# Slowest gettering time of a wafer with a finite-rate back-side sink

To be gettered at the back side, a dissolved metal atom has to diffuse across the wafer and then be captured. A model with two cells contains both steps and is solved by a quadratic equation. We solve it, extend its solution to any number of cells, and compare it with the continuous wafer. The example is iron moving to back-side polysilicon in a silicon wafer.

## Premises

The wafer extends from the front at $x=0$ to the back at $x=W$. We assume the following.

- Transport is one-dimensional, at fixed temperature, with a constant diffusivity $D$.
- The bulk contains no traps or precipitates, and the front reflects the metal.
- The back-side layer is a boundary that does not saturate. It is in equilibrium with a fixed dissolved concentration $c_{\rm eq}$.
- The flux into this layer is $s$ times the excess concentration at the back surface, with a constant capture velocity $s>0$.

The excess $u=c-c_{\rm eq}$ over equilibrium then obeys

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad \left.\frac{\partial u}{\partial x}\right|_{0}=0,\qquad -D\left.\frac{\partial u}{\partial x}\right|_{W}=s\,u(W).\tag{1}$$

A mode is a profile that keeps its shape while decaying as $e^{-t/\tau}$. The slowest gettering time is the largest such $\tau$. The ratio of the diffusion time $W^2/D$ to the capture time $W/s$ is the dimensionless sink strength

$$B=\frac{sW}{D}.$$

## The two-cell model

Divide the wafer into $N$ cells of width $a=W/N$, with excess $u_j$ at the centre of cell $j$. The flux from one cell to the next is $D(u_j-u_{j+1})/a$.

Metal leaving the last cell diffuses over half a cell to the back surface, where the excess is $u_W$, and is captured there. The two fluxes are equal, $J=2D(u_N-u_W)/a=s\,u_W$. Eliminating $u_W$ gives

$$J=\frac{u_N}{1/s+a/(2D)}.\tag{2}$$

A single cell obeys $W\,du_1/dt=-J$ and has one decay time, $\tau_1=W/s+W^2/(2D)$. Two cells are the smallest model with both a slow and a fast mode. With $a=W/2$, their balance equations are

$$\frac{d}{dt}\begin{pmatrix}u_1\\u_2\end{pmatrix}=-\frac{4D}{W^2}\begin{pmatrix}1&-1\\-1&1+2b\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix},\qquad b=\frac{B}{4+B}.$$

The parameter $b$ runs from 0 for no capture to 1 for a perfect sink. The eigenvalues $\mu$ of the matrix satisfy $(1-\mu)(1+2b-\mu)=1$, so

$$\mu_\pm=1+b\pm\sqrt{1+b^2}.$$

The slow mode decays at the rate $4D\mu_-/W^2$. Since $\mu_+\mu_-=2b$, the slowest time of the two-cell model is

$$\tau_2=\frac{W^2}{D}\,\frac{1+b+\sqrt{1+b^2}}{8b}.\tag{3}$$

The first row of the matrix gives the shape of this mode: $u_2/u_1=\sqrt{1+b^2}-b$.

**Weak sink.** For $B\to0$ the ratio $u_2/u_1$ tends to 1, and Eq. (3) expands as

$$\tau_2=\frac Ws+\frac{W^2}{D}\left[\frac38+O(B)\right].$$

The profile is flat in this limit, so an inventory $Wu$ per unit area drains through a flux $su$ in the time $W/s$.

**Perfect sink.** For $B\to\infty$ the ratio tends to $\sqrt2-1$, and

$$\tau_2\to\frac{2+\sqrt2}{8}\,\frac{W^2}{D}.$$

The capture velocity has dropped out, and diffusion sets the time.

## From two cells to any number

The slow mode can be written as a sampled cosine,

$$u_j\propto\cos\left[\left(j-\tfrac12\right)\frac qN\right].$$

To treat all cells alike, add an auxiliary cell outside each surface. The reflecting front requires $u_0=u_1$, which the cosine satisfies. Every cell then obeys $du_j/dt=(D/a^2)(u_{j-1}-2u_j+u_{j+1})$, and inserting the cosine gives the decay rate $(4D/a^2)\sin^2(q/2N)$.

At the back, set $u_W=(u_N+u_{N+1})/2$. Equation (2) becomes $D(u_N-u_{N+1})/a=s\,u_W$. For the cosine,

$$u_N-u_{N+1}\propto2\sin q\,\sin\frac{q}{2N},\qquad u_W\propto\cos q\,\cos\frac{q}{2N},$$

with the same prefactor. Therefore

$$2N\tan\frac{q}{2N}\,\tan q=B,\qquad \tau_N=\frac{W^2}{4N^2D\sin^2(q/2N)}.\tag{4}$$

The left side of the first equation rises from zero to infinity on $0<q<\pi/2$, so there is one root in this interval. Its mode is positive in every cell, which by the Perron–Frobenius theorem makes it the slowest. For $N=2$, Eq. (4) is thus Eq. (3) in another form, with $4\tan(q/4)\tan q=B$.

## The continuous wafer

As $N\to\infty$, both $2N\tan(q/2N)$ and $2N\sin(q/2N)$ tend to $q$. Equation (4) becomes the general result

$$\boxed{\tau=\frac{W^2}{Dq^2},\qquad q\tan q=\frac{sW}{D},\qquad 0<q<\frac\pi2.}\tag{5}$$

Direct substitution confirms it. The function $\cos(qx/W)\,e^{-t/\tau}$ meets the front condition in Eq. (1), the diffusion equation fixes $\tau$, and the back condition gives $q\tan q=B$.

For a perfect sink, $q\to\pi/2$ and

$$\tau\to\tau_{\rm diff}=\frac{4W^2}{\pi^2D}.$$

For a weak sink, $B=q^2+q^4/3+\dots$, so

$$\tau=\frac Ws+\frac{W^2}{D}\left[\frac13+O(B)\right].$$

The two-cell model has the same leading term $W/s$, with 3/8 in place of 1/3 in the correction. Its perfect-sink coefficient is 0.4268, against $4/\pi^2$ = 0.4053, which is 5.3 % higher. In both descriptions the time scales as $W$ for a weak sink and as $W^2$ for a perfect one.

## Iron in a silicon wafer

Take $W$ = 775 µm and an anneal at 700 °C. For iron at this temperature we assume $D$ = 3 × 10⁻⁷ cm²/s, and for the polysilicon we assume the five capture velocities in the table. The times below rest on these assumed parameters and are results of the model.

The diffusion time $W^2/D$ is 5.56 h, and the perfect-sink limit is $\tau_{\rm diff}$ = 2.25 h.

| Assumed $s$ (cm/s) | $B$ | $W/s$ (h) | Two cells, $\tau_2$ (h) | Continuous, $\tau$ (h) | $\tau_2/\tau-1$ (%) |
|---|---|---|---|---|---|
| 1 × 10⁻⁷ | 0.0258 | 215 | 217.4 | 217.1 | 0.11 |
| 1 × 10⁻⁶ | 0.258 | 21.5 | 23.63 | 23.41 | 0.95 |
| 1 × 10⁻⁵ | 2.58 | 2.15 | 4.370 | 4.194 | 4.2 |
| 1 × 10⁻⁴ | 25.8 | 0.215 | 2.560 | 2.432 | 5.3 |
| 0.001 | 258 | 0.0215 | 2.392 | 2.271 | 5.3 |

In every row the two-cell time exceeds the continuous one, and the largest relative difference is 5.3 %. A tenfold increase of $s$ from the first row to the second shortens $\tau$ by a factor of 9.3. The same increase from the fourth row to the fifth shortens it by 6.6 %.

The capture velocity $s$ runs over the range of the table in the plot, which shows $\tau$ and $\tau_2$ at fixed $W$ = 775 µm and $D$ = 3 × 10⁻⁷ cm²/s. Both times follow $W/s$ for a weak sink and level off for a strong one, $\tau$ at $\tau_{\rm diff}$ = 2.25 h and $\tau_2$ slightly above it. The limits $W/s$ and $\tau_{\rm diff}$ cross at $B=\pi^2/4$, or $s$ = 9.6 × 10⁻⁶ cm/s, where capture and diffusion both matter and $\tau$ lies well above either limit.

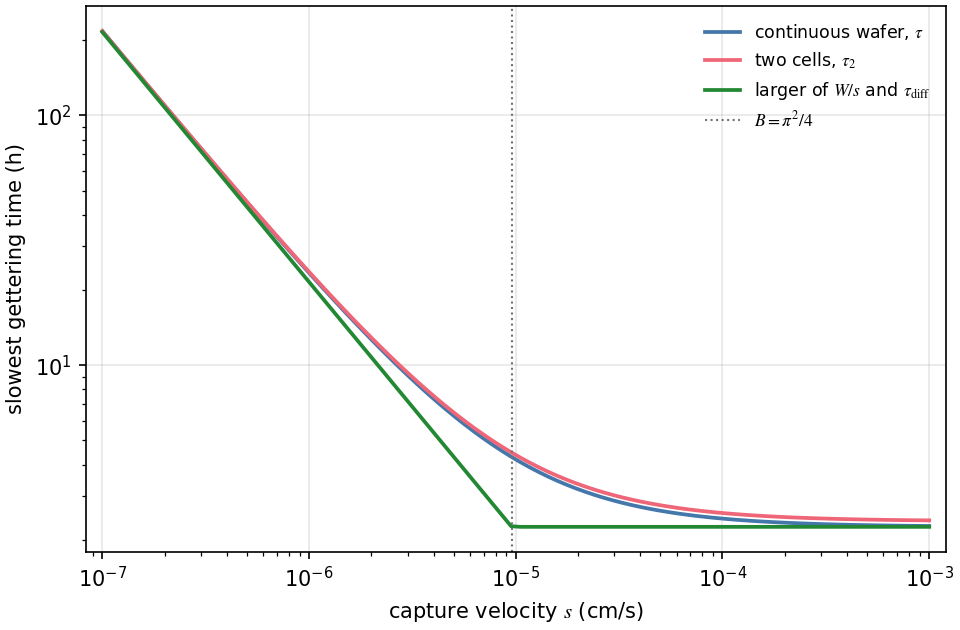

Equation (5) also gives a specification for the sink. To reach $\tau=(1+\varepsilon)\tau_{\rm diff}$, set $q=\pi/(2\sqrt{1+\varepsilon})$ and compute $s=(D/W)\,q\tan q$. A margin of $\varepsilon$ = 0.1 requires $B$ = 20.5, or $s$ = 7.92 × 10⁻⁵ cm/s.

## From decay time to anneal time

Let the initial excess be uniform, and let $f(t)$ be the fraction of it still dissolved in the wafer. By the Sturm–Liouville theorem the modes of Eq. (1) are orthogonal and complete. Hence $f$ is a sum of decaying exponentials whose weights add up to 1. Each weight is the squared mean of the mode divided by its mean square, so none is negative.

For the slowest mode of the continuous wafer and of the two cells, the weights are

$$A=\frac{2B^2}{q^2\,(q^2+B^2+B)},\qquad A_2=\frac12\left(1+\frac{1}{\sqrt{1+b^2}}\right).$$

All other modes decay faster, so $Ae^{-t/\tau}\le f(t)\le e^{-t/\tau}$. The time $t_f$ needed to reach a target fraction $f$ therefore obeys

$$\tau\ln\frac Af\le t_f\le\tau\ln\frac1f.$$

For the middle row of the table, $q$ = 1.15 and $A$ = 0.951, while the two-cell model gives $A_2$ = 0.965. Reducing the excess iron in the continuous model wafer to a fraction $f$ = 0.01 of its initial value takes between 19.1 h and 19.3 h.